CO on the basal plane of Ru: the d contribution to the chemisorption energy from two-level models

A CO ligand that stays on a basal-plane Ru surface during deposition from Ru3(CO)12 has to break its bond to the metal before it can leave. Part of that bond comes from the metal d states. This tutorial derives a formula for that part from two small eigenvalue problems: one for the filled 5σ orbital of CO, and one for its empty 2π orbitals.

1. What is calculated

Let E be the energy of the system with the coupling between CO and the metal d states switched on, minus its energy with that coupling switched off. A negative E strengthens the bond. In the reference state CO already interacts with the s and p electrons of the metal, and its levels ε5σ and ε2π are the levels after that interaction. E is therefore the d contribution, and the s and p contribution has to be added to obtain the whole adsorption energy.

The result to be derived is

E = −4f Vπ²/(ε2π − εd) − 2(1 − f) Vσ²/(εd − ε5σ) + 4f α Vπ² + 2(1 + f) α Vσ².

Here εd is the energy of the d states and f is their fractional filling, between 0 and 1. Vπ and Vσ are coupling energies, and α is a positive constant with the unit of an inverse energy that links overlap to coupling.

2. Premises

(a) The energy change equals the change in the sum of the one-electron energies, each weighted with its occupation. Changes in electron-electron interaction caused by the d coupling are left out of the model.

(b) All d states have one energy εd. Each d orbital holds 2f electrons on average, counting both spins. The d orbitals are orthonormal.

(c) The 5σ orbital is one level with two electrons. The 2π level consists of two degenerate orbitals without electrons. The energies are ordered as ε5σ < εd < ε2π.

(d) CO stands upright, and the part of the metal that couples to it is symmetric about the molecular axis. The 5σ orbital then couples to d states of σ symmetry, and each 2π orbital couples to d states of its own π symmetry. The three problems are independent.

(e) The coupling changes energies but keeps occupations. The level that grows out of 5σ keeps two electrons, each level that grows out of a d orbital keeps 2f, and the levels that grow out of 2π stay empty. The number of electrons is thereby conserved.

(f) All orbitals are real and normalised. Coupling V and overlap S obey S = −αV, with the same α > 0 for σ and π. Reversing the sign of one orbital reverses both V and S, so this relation does not depend on the choice of orbital signs.

(g) The coupling is small compared with the level separation, and the overlap is small compared with 1. The result is kept to second order in V and to first order in S, where V and S count as separate small quantities during the expansion. The relation S = −αV is inserted afterwards.

3. A coupling that does not depend on the zero of energy

Take two orbitals with energies ε1 < ε2, Hamiltonian matrix element H12 and overlap S. Define the mean level and the separation:

ε̄ = (ε1 + ε2)/2,  Δ = ε2 − ε1 > 0.

If the zero of energy is moved so that every energy grows by c, the Hamiltonian gains c times the identity, and H12 becomes H12 + cS. With a finite overlap, H12 therefore has no value of its own until the zero is fixed. The coupling is defined here as

V = H12 − ε̄S.

Under the shift, V becomes H12 + cS − (ε̄ + c)S, which is V again. This V is the matrix element measured from the mean of the two levels.

The definition matters at the order that is kept. From H12 = V + ε̄S follows H12² = V² + 2ε̄SV + ε̄²S². Putting H12 in place of V in a term V²/Δ would change that term by 2ε̄SV/Δ, which is of first order in S. Couplings used in the final formula must therefore follow the definition above.

4. Several d orbitals act as one

Suppose that N d orbitals d1, …, dN of the same symmetry, all at εd, couple to one CO orbital with strengths v1, …, vN and overlaps −αv1, …, −αvN. Define

V = √(v1² + … + vN²),  D = (v1d1 + … + vNdN)/V.

D is normalised because the d orbitals are orthonormal. Its coupling to the CO orbital is (v1² + … + vN²)/V = V, and its overlap is −αV.

Any combination c1d1 + … + cNdN that is orthogonal to D satisfies c1v1 + … + cNvN = 0. Its coupling and its overlap with the CO orbital both vanish, so it stays at εd and contributes nothing to E. Each CO orbital thus leads to a problem with two levels, and V² is the sum of the squared individual couplings.

5. The two-level problem

With a nonzero overlap, the energies ε follow from the generalised eigenvalue condition

(ε1 − ε)(ε2 − ε) − (H12 − εS)² = 0.

Measure the energy from the mean level by setting x = ε − ε̄. The three brackets become

ε1 − ε = −Δ/2 − x,
ε2 − ε = Δ/2 − x,
H12 − εS = V + ε̄S − (ε̄ + x)S = V − xS.

The product of the first two is x² − Δ²/4. The condition is therefore

x² − Δ²/4 − V² + 2VSx − S²x² = 0,

or, sorted by powers of x,

(1 − S²)x² + 2VSx − (Δ²/4 + V²) = 0.

The quadratic formula gives a square root of V²S² + (1 − S²)(Δ²/4 + V²). The two terms in V²S² cancel, and what remains is V² + (1 − S²)Δ²/4. The two solutions are

x± = [−VS ± √(V² + (1 − S²)Δ²/4)]/(1 − S²).

Two normalised orbitals that are linearly independent have S² < 1, so the denominator is positive and both solutions are real.

6. Expansion in overlap and coupling

First expand in S. The factor 1/(1 − S²) and the expression under the root contain S through S², so neither has a term of first order. The first-order contribution comes from −VS alone:

x± = −VS ± √(V² + Δ²/4).

Next expand the root in V:

√(V² + Δ²/4) = (Δ/2)√(1 + 4V²/Δ²) = Δ/2 + V²/Δ + terms of order V⁴/Δ³.

Before the coupling, the lower level was at x = −Δ/2 and the upper level at x = +Δ/2. Subtracting these values gives the shifts of the two levels:

lower level: δ1 = −V²/Δ − VS,
upper level: δ2 = +V²/Δ − VS.

Inserting S = −αV turns −VS into +αV²:

δ1 = −V²/Δ + αV²,
δ2 = +V²/Δ + αV².

The term V²/Δ pushes the levels apart by equal amounts. The term αV² raises both. Their sum is δ1 + δ2 = 2αV², which is positive: the upper level rises by more than the lower level falls. A pair of levels that are both full therefore costs energy, and the whole cost comes from the overlap.

7. What the first-order treatment of overlap leaves out

The next terms in S follow from the same solution. To second order in the small quantities V and S together, the root is

√(V² + (1 − S²)Δ²/4) = Δ/2 + V²/Δ − S²Δ/4.

Multiplying by 1/(1 − S²) = 1 + S² + … adds S²Δ/2, so the net term is +S²Δ/4 inside x+ and −S²Δ/4 inside x−. The shift of the lower level then contains the extra term −S²Δ/4, and that of the upper level contains +S²Δ/4.

With S = −αV this extra term has the size α²V²Δ/4. Its ratio to the retained overlap term αV² is αΔ/4. Treating the overlap to first order thus requires αΔ/4 to be small compared with 1. This condition does not contain V, so it has to be checked separately from the condition that V is small compared with Δ.

8. The 2π channel

For each of the two 2π orbitals, the d orbital is the lower level and the CO orbital is the upper one. The separation is Δπ = ε2π − εd.

The lower level keeps 2f electrons and moves by δ1. The upper level is empty, so its shift does not enter the energy. With two such pairs, 4f electrons take part:

Eπ = 4f(−Vπ²/Δπ + αVπ²)
 = −4f Vπ²/(ε2π − εd) + 4f αVπ².

The first term is the energy gained when filled d states mix with the empty 2π orbitals, which is the back-donation part of the bond. The second term is the cost of overlap.

For f > 0 and a nonzero Vπ, the channel as a whole strengthens the bond when αΔπ < 1, because Eπ = −4f(Vπ²/Δπ)(1 − αΔπ).

9. The 5σ channel

Here the CO orbital is the lower level and the d orbital is the upper one. The separation is Δσ = εd − ε5σ.

The lower level holds two electrons and moves by δ1. The upper level holds 2f electrons and moves by δ2. The energy change is

Eσ = 2(−Vσ²/Δσ + αVσ²) + 2f(Vσ²/Δσ + αVσ²).

Collecting the terms in Vσ²/Δσ gives −2 + 2f = −2(1 − f). Collecting the terms in αVσ² gives 2 + 2f = 2(1 + f). Hence

Eσ = −2(1 − f) Vσ²/(εd − ε5σ) + 2(1 + f) αVσ².

The opposite signs inside the two sums have a direct meaning. Electrons in the upper level cancel part of the gain made by the lower level, which leaves the factor 1 − f. Every electron in either level pays the overlap cost, which leaves the factor 1 + f.

10. The result and its limits

The three symmetry problems are independent, so the energies add, E = Eπ + Eσ:

E = −4f Vπ²/(ε2π − εd) − 2(1 − f) Vσ²/(εd − ε5σ) + 4f α Vπ² + 2(1 + f) α Vσ².

This is the formula stated at the start. Two limits show how it works.

Empty d states, f = 0: both π terms vanish, since there are no d electrons to donate. The remainder is −2Vσ²/Δσ + 2αVσ², the shift of two 5σ electrons that mix with an empty d orbital.

Full d states, f = 1: the attractive σ term vanishes, and Eσ = 4αVσ². This is the repulsion between a filled 5σ orbital and a filled d orbital. The π channel has its full strength, −4Vπ²/Δπ + 4αVπ².

Between these limits and for a nonzero Vσ, the σ channel strengthens the bond when (1 − f)/(1 + f) > αΔσ, and weakens it when the inequality is reversed.

11. How the d level controls ligand removal

Hold f, α, the couplings and the two CO levels fixed, and move εd. The overlap terms do not contain εd, so the derivative is

dE/dεd = −4f Vπ²/(ε2π − εd)² + 2(1 − f) Vσ²/(εd − ε5σ)².

Raising the d level brings it closer to 2π, which strengthens back-donation, and takes it further from 5σ, which weakens the σ attraction. The first effect prevails when

2f Vπ²/Δπ² > (1 − f) Vσ²/Δσ².

Under this condition, a lower d level gives a weaker CO bond.

To connect the energy to ligand removal, take a first-order desorption rate constant k = ν exp(−Q/kBT). Assume that adsorption has no barrier, so that Q is minus the adsorption energy. Assume also that ν and the s and p contribution do not change when the d level moves. If the d contribution changes from E to E′, then Q falls by E′ − E, and

k′/k = exp[(E′ − E)/(kBT)].

The s and p contribution cancels in this ratio, so the d formula is sufficient to calculate it.

12. Numerical illustration: a CO ligand on the basal plane of Ru

Consider a CO ligand left on the basal plane of Ru during deposition from Ru3(CO)12 at 450 K. All electronic parameters below are assumed, round values for a model of this surface. The energies that follow belong to the model and are not measured properties of ruthenium.

Assumed levels, measured from the Fermi level:
εd = −1.5 eV, ε2π = 2.5 eV, ε5σ = −7 eV.

Assumed filling, couplings and overlap constant:
f = 0.7, Vπ = 1.0 eV, Vσ = 1.3 eV, α = 0.06 eV⁻¹.

The separations are Δπ = 4 eV and Δσ = 5.50 eV. The ratios that control the expansion are Vπ/Δπ = 0.250, Vσ/Δσ = 0.236, αΔπ/4 = 0.0600 and αΔσ/4 = 0.0825.

The four terms of the formula are:
π attraction, −4f Vπ²/Δπ: −0.700 eV
σ attraction, −2(1 − f) Vσ²/Δσ: −0.184 eV
π overlap cost, 4f αVπ²: 0.168 eV
σ overlap cost, 2(1 + f) αVσ²: 0.345 eV

By channel, Eπ = −0.532 eV and Eσ = 0.160 eV. The σ channel weakens the bond in this model, in line with the criterion of section 10: (1 − f)/(1 + f) = 0.176 is smaller than αΔσ = 0.330. The π channel outweighs it, and the d contribution is

E = −0.372 eV per CO molecule.

The expansion can be checked by solving the quadratic equations of section 5 without expanding them, with the same parameters and occupations. This gives −0.341 eV, which differs from the formula by 0.0308 eV. For these parameters the formula makes the bond somewhat too strong within its own model.

The expanded formula is compared with the unexpanded solution in the plot of E against εd, with ε2π = 2.5 eV, ε5σ = −7 eV, f = 0.7, Vπ = 1.0 eV, Vσ = 1.3 eV and α = 0.06 eV⁻¹ held fixed. Both curves fall as the d level rises, so the d contribution strengthens the bond more. The formula lies below the unexpanded solution, and the gap becomes much wider towards the right, where the d level comes closer to 2π.

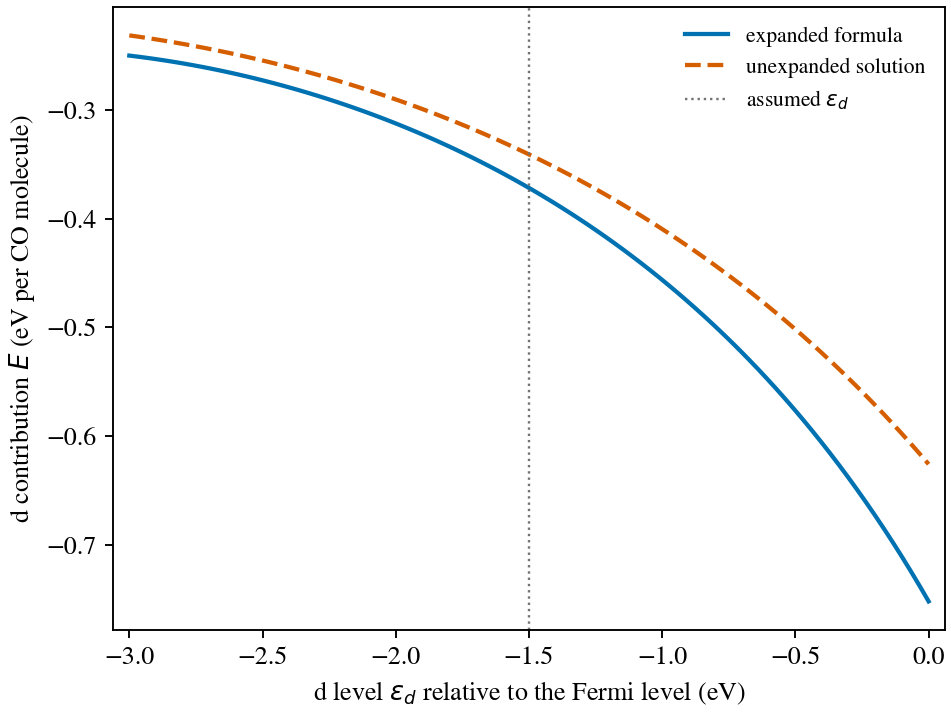

Now let a change of the surface lower the d level by an assumed 0.2 eV, with all other parameters fixed. The formula gives E′ = −0.345 eV, so the bond is weaker by 0.0264 eV. At 450 K the desorption rate constant is multiplied by

k′/k = exp[(E′ − E)/(kBT)] = 1.97.

In this model, the lower d level speeds up the removal of CO ligands by that factor.